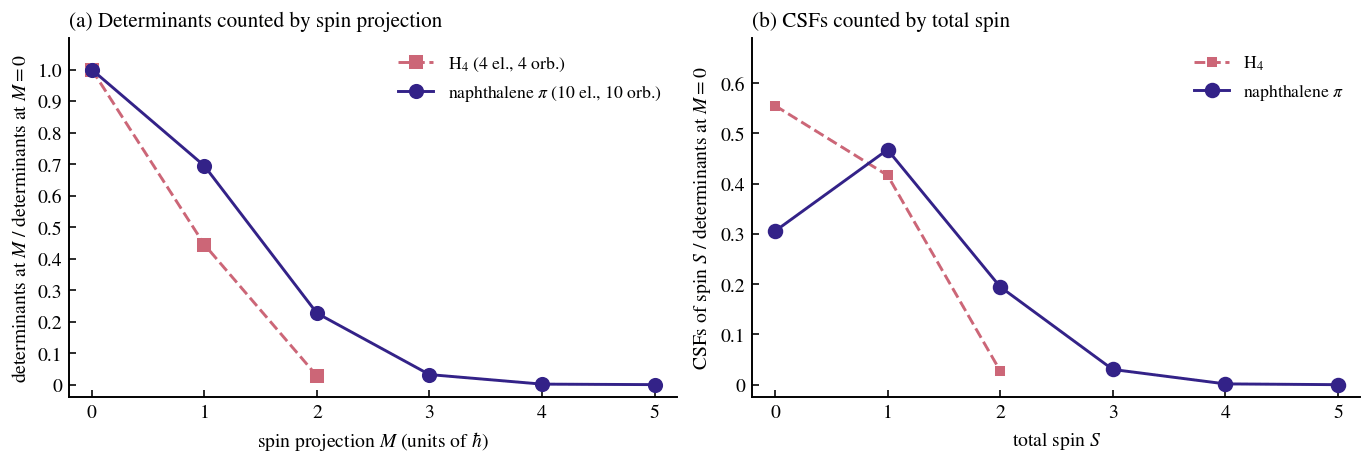

Anyone who writes a full configuration interaction program must choose what to store. A Slater determinant records which orbitals hold spin-up electrons and which hold spin-down, so it has a definite spin projection $M$ but often no definite total spin $S$. A configuration state function (CSF) has both. Determinants are easy to list and have simple matrix elements; CSFs give a shorter list for the same states. The figure shows how much shorter, for four electrons in the four orbitals of minimal-basis H$_4$ and for the ten π electrons of naphthalene in ten π orbitals. These are pure counts, with no energies and no use of molecular symmetry.

The two panels are tied together by one fact: a multiplet of spin $S$ has exactly one member at each $M$ from $-S$ to $S$. Step from $M=S$ to $M=S+1$, and the only multiplets that drop out are those of spin $S$. So each **drop** between neighbouring points in (a) is a **height** in (b). Measure the first drop of the dark blue line, then look for it at $S=0$ on the right. Sorting up and down spins has counted the singlets, without any spin coupling.

The shape of (b) follows too. Find the steepest segment of each line in (a): its left end marks the spin with the most CSFs. The two systems differ here, and the practical consequence falls on naphthalene. A determinant calculation at $M=0$ contains every spin, so someone looking for excited singlets in the full spectrum has to sort them from a larger number of triplets.

How much do CSFs save? For a state of spin $S$, the fair competitor is the determinant list at $M=S$, which already excludes all lower spins. The saving is therefore the height in (a) divided by the height in (b) at the same number on the axis. For naphthalene:

- **Singlets:** the list shrinks by a factor of a little over 3.
- **Triplets:** $0.69/0.47\approx1.5$.
- **Quintets:** only about 1.2.

What remains to be removed at $M=S$ is the higher spins, and these become scarce. At the right-hand end of each line nothing higher exists, and the two panels show the same height: the single determinant with all spins parallel is already a CSF.

Spin-adapted functions thus shorten the vector most for singlets, while for high-spin states a plain determinant list at $M=S$ is nearly as compact. These ratios measure storage for the coefficients; computing time also depends on how costly the matrix elements are, which is where determinants win back ground.